Dear colleague,

In a chain of identical complementary GaN inverters, the width ratio that gives the least mean delay is the square root of the mobility ratio. The width ratio that gives equal rise and fall times is the mobility ratio itself. Two inverters in series are enough to show this in closed form. I work the model out below for a circuit at 573 K with reduced electron mobility; all its material and device parameters are assumed, so the numbers belong to the model.

\section*{Two inverters in series}

Each inverter has an n-channel transistor of width $W_n$ between output and ground, and a p-channel transistor of width $W_p$ between output and the supply $V_{DD}$. The two ratios that matter are
\begin{equation}
r=\frac{W_p}{W_n},\qquad m=\frac{\mu_n}{\mu_p},
\label{eq:ratios}
\end{equation}
where $\mu_n$ and $\mu_p$ are the electron and hole mobilities. Both transistors have the same gate length $L$, the same gate capacitance per area $c$ and the same threshold magnitude $V_T$, hence the same overdrive $V_{DD}-V_T$.

The second inverter drives the gates of a third identical one, which serves as a load. Each of the two outputs then carries the constant capacitance
\begin{equation}
C=cL(W_n+W_p)=cLW_n(1+r).
\label{eq:load}
\end{equation}
Wire and drain capacitances, series resistances and leakage are set to zero.

The switching rule is as follows. Every output starts at a supply rail. When the input of a stage crosses $V_{DD}/2$, the transistor that has to conduct receives its full gate drive and the other one turns off. The delay of the stage is the time from this crossing until its own output crosses $V_{DD}/2$.

For the current I take the gradual-channel law with constant mobility and saturation at pinch-off. With $x=|V_{DS}|/V_{DD}$ and $a=1-V_T/V_{DD}$ it reads
\begin{equation}
I=\frac{W}{L}\,\mu c V_{DD}^2\,g(x),\qquad
g(x)=
\begin{cases}
ax-x^2/2, & x\le a,\\
a^2/2, & x\ge a,
\end{cases}
\label{eq:current}
\end{equation}
with $I$ the magnitude of the current. I take $1/2<a<1$, so that the conducting transistor leaves saturation before the delay ends.

\section*{The two delays}

When an output falls, the n-channel transistor discharges $C$, and $x$ runs from 1 to $1/2$ according to $CV_{DD}\,dx/dt=-I$. Separating the variables and inserting \eqref{eq:load} and \eqref{eq:current} gives
\begin{equation}
t_f=\tau(1+r),\qquad
\tau=\frac{L^2 j}{\mu_n V_{DD}},\qquad
j=\int_{1/2}^{1}\frac{dx}{g(x)}.
\label{eq:fall}
\end{equation}
The capacitance per area and the width $W_n$ have cancelled: a wider inverter supplies more current, but it also drives a proportionally larger load.

The integral has two parts. The saturated part, from $a$ to 1, contributes $2(1-a)/a^2$. In the remaining part,
\begin{equation}
\frac{1}{ax-x^2/2}=\frac{1}{a}\left(\frac{1}{x}+\frac{1}{2a-x}\right),
\end{equation}
whose antiderivative is $a^{-1}\ln[x/(2a-x)]$. This vanishes at $x=a$ and equals $-a^{-1}\ln(4a-1)$ at $x=1/2$. Therefore
\begin{equation}
j=\frac{2(1-a)}{a^2}+\frac{\ln(4a-1)}{a}.
\label{eq:j}
\end{equation}

When an output rises, the p-channel transistor charges the same $C$. Its $x$ is the remaining distance to the supply rail divided by $V_{DD}$, and it also runs from 1 to $1/2$. The integral $j$ is unchanged, while $\mu_nW_n$ is replaced by $\mu_pW_p$:
\begin{equation}
t_r=\tau(1+r)\frac{m}{r}.
\label{eq:rise}
\end{equation}

An edge that passes through two inverters makes one output fall and the other rise. Its mean delay per stage is
\begin{equation}
\bar t=\frac{t_f+t_r}{2}=\frac{\tau}{2}\,(1+r)\left(1+\frac{m}{r}\right).
\label{eq:mean}
\end{equation}

Two stages are also the fewest that give a single edge an optimum. With one stage, a falling output has a delay proportional to $1+r$, which decreases all the way to $r\to0$. A rising output has a delay proportional to $m(1+1/r)$, which decreases all the way to $r\to\infty$. Neither has a minimum at a finite positive width ratio.

\section*{The optimum}

Completing the square in \eqref{eq:mean} gives
\begin{equation}
(1+r)\left(1+\frac{m}{r}\right)=(1+\sqrt m)^2+\frac{(r-\sqrt m)^2}{r}.
\label{eq:square}
\end{equation}
The last term is positive for every $r>0$ except $r=\sqrt m$, where it vanishes. The minimum is therefore unique:
\begin{equation}
r_{\rm opt}=\sqrt m,\qquad
\bar t_{\min}=\frac{\tau}{2}(1+\sqrt m)^2
=\frac{L^2j}{2V_{DD}}\left(\frac{1}{\sqrt{\mu_n}}+\frac{1}{\sqrt{\mu_p}}\right)^2.
\label{eq:opt}
\end{equation}

Equal edges are a different requirement. Setting $t_r=t_f$ gives $m/r=1$, so $r=m$. At the delay optimum the edges are unequal, with $t_r/t_f=\sqrt m$. The two requirements coincide when $m=1$.

The price of equal edges, relative to the least mean delay, is
\begin{equation}
\frac{\bar t(r=m)}{\bar t_{\min}}=\frac{2(1+m)}{(1+\sqrt m)^2}
=2-\frac{4\sqrt m}{(1+\sqrt m)^2}.
\label{eq:price}
\end{equation}
It lies below 2 for every finite positive $m$ and tends to 2 as $m\to\infty$.

Equation \eqref{eq:mean} is also unchanged when $r$ is replaced by $m/r$. Equal widths, $r=1$, thus have the same mean delay as equal edges, $r=m$. If $m>1$, widening the p-channel transistor from $r=1$ first shortens the mean delay, and continuing to $r=m$ gives back the whole gain.

\section*{Numbers for the hot circuit}

For the electrons I assume a mobility of 1500 cm$^2$/(V\,s) at 300 K and a decrease as $T^{-p}$ with an assumed exponent $p=2$. For the holes I assume 10 cm$^2$/(V\,s) at both temperatures, which isolates the effect of the electrons. At 573 K this gives
\begin{equation}
\mu_n=411\ \mathrm{cm^2/(V\,s)},\qquad
m=41.1,\qquad r_{\rm opt}=6.41.
\end{equation}

The remaining parameters are also assumed: $L=500$ nm, $V_{DD}=5$ V and $V_T=1$ V, the same at both temperatures. They give $a=0.800$, $j=1.61$ and $\tau=1.96$ ps. The three width ratios of interest then compare as follows.

\begin{center}
\begin{tabular}{lcccc}
Choice & $r$ & $t_f$ (ps) & $t_r$ (ps) & $\bar t$ (ps)\\
\hline
Equal widths & 1 & 3.92 & 161 & 82.5\\
Least mean delay & 6.41 & 14.5 & 93.1 & 53.8\\
Equal edges & 41.1 & 82.5 & 82.5 & 82.5
\end{tabular}
\end{center}

Equal edges cost a factor 1.53 in mean delay. They also require a p-channel transistor wider than the optimal one by the factor $\sqrt m=6.41$ at the same $W_n$.

The fall and rise delays are compared with their mean in the figure, as functions of $r$ at 573 K, with $m=41.1$ and $\tau=1.96$ ps held fixed. The mean is lowest at $r=\sqrt m$, where the rise still takes longer than the fall. The two delays meet only at $r=m$, where the mean has climbed back to its value at $r=1$.

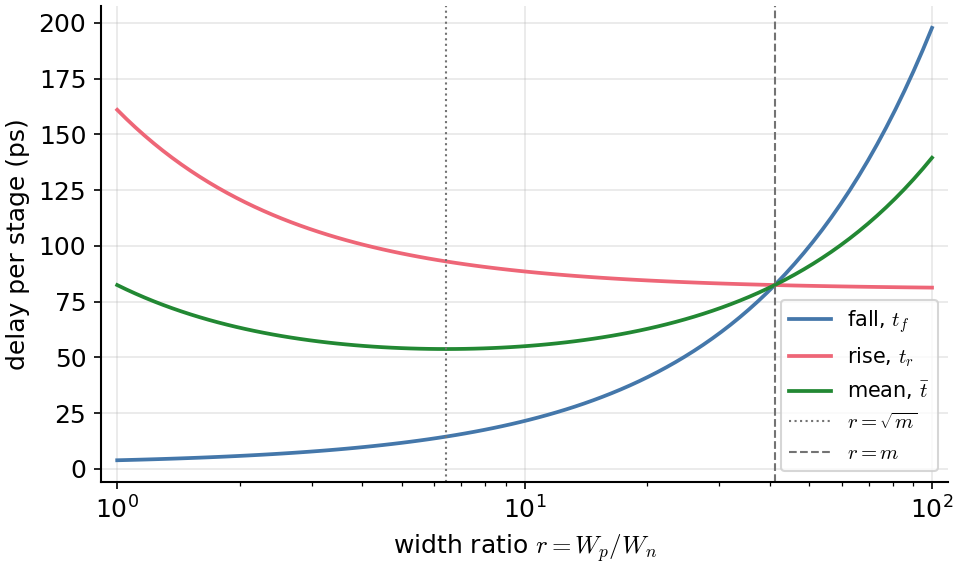

\section*{A mask drawn for the cold circuit}

The widths are fixed on the mask, whereas $m$ changes with temperature. At 300 K the model has $m=150$ and $r_{\rm opt}=12.2$. To see what this ratio costs in the hot circuit, write $r=s\sqrt m$ with the hot value of $m$. Equation \eqref{eq:square} then gives the relative excess delay
\begin{equation}
\frac{\bar t-\bar t_{\min}}{\bar t_{\min}}
=\frac{\sqrt m}{(1+\sqrt m)^2}\,\frac{(s-1)^2}{s}
\le\frac{(s-1)^2}{4s}.
\label{eq:excess}
\end{equation}
The bound follows from $(1-\sqrt m)^2\ge0$, which is the same as $4\sqrt m\le(1+\sqrt m)^2$. A width ratio wrong by a factor of two in either direction therefore costs at most $1/8$ of the least mean delay.

For the cold-optimal mask $s=1.91$. Its excess delay at 573 K is 5.1 percent, within the bound of 10.8 percent.

A mask drawn for equal edges at 300 K fares worse. It has $r=150$, and at 573 K its mean delay is 3.50 times the hot minimum. This exceeds the factor 2 that limits \eqref{eq:price}, because $r$ no longer equals the hot $m$. The edges are no longer equal either: $t_r/t_f=0.274$, so the falling edge is now the slower one.

The least mean delay itself responds weakly to the loss of electron mobility. Between the two temperatures $\mu_n$ drops by a factor 3.65, but $\bar t_{\min}$, with the width ratio optimised at each temperature, grows by a factor 1.14. Equation \eqref{eq:opt} shows why: the hole term $1/\sqrt{\mu_p}$ is the larger of the two and has not changed.

\section*{Comparison with longer chains}

Consider one edge passing through a chain in which $N_f$ outputs fall and $N_r$ outputs rise, both numbers being at least 1. The total delay is
\begin{equation}
t_{\rm tot}=\tau(1+r)\left(N_f+N_r\frac{m}{r}\right),
\label{eq:chain}
\end{equation}
and completing the square as before places its minimum at
\begin{equation}
r=\sqrt{m\,\frac{N_r}{N_f}}.
\label{eq:general}
\end{equation}
Every chain with an even number of stages has $N_r=N_f$, so its optimum is $\sqrt m$, exactly as for two inverters.

In an odd chain the two numbers differ by one. With three stages, the optimum for a single edge is 9.07 if two outputs rise and 4.53 if two outputs fall. Averaging over both input edges gives each stage one fall and one rise, and the optimum returns to $\sqrt m=6.41$. As an odd chain grows, $N_r/N_f$ tends to 1 and the distinction disappears.

The form of $g(x)$ does not matter for these ratios. Any positive $g$ shared by both transistors, with a finite integral $j$, changes $\tau$ and leaves \eqref{eq:mean} and \eqref{eq:general} as they stand. The result thus rests on equal gate lengths, capacitances per area and overdrives, on a load proportional to $W_n+W_p$, and on the switching rule.

\section*{Using one test inverter}

Under these premises you do not need the mobilities separately. Take an inverter of known width ratio $r_1$, loaded by an identical one, and measure $t_r$ and $t_f$ at the operating temperature. Equations \eqref{eq:fall} and \eqref{eq:rise} give $m=r_1t_r/t_f$, and hence
\begin{equation}
r_{\rm opt}=\sqrt{r_1\,\frac{t_r}{t_f}}.
\label{eq:recipe}
\end{equation}
For the equal-edge design, use $r=r_1t_r/t_f$ without the square root.

With best regards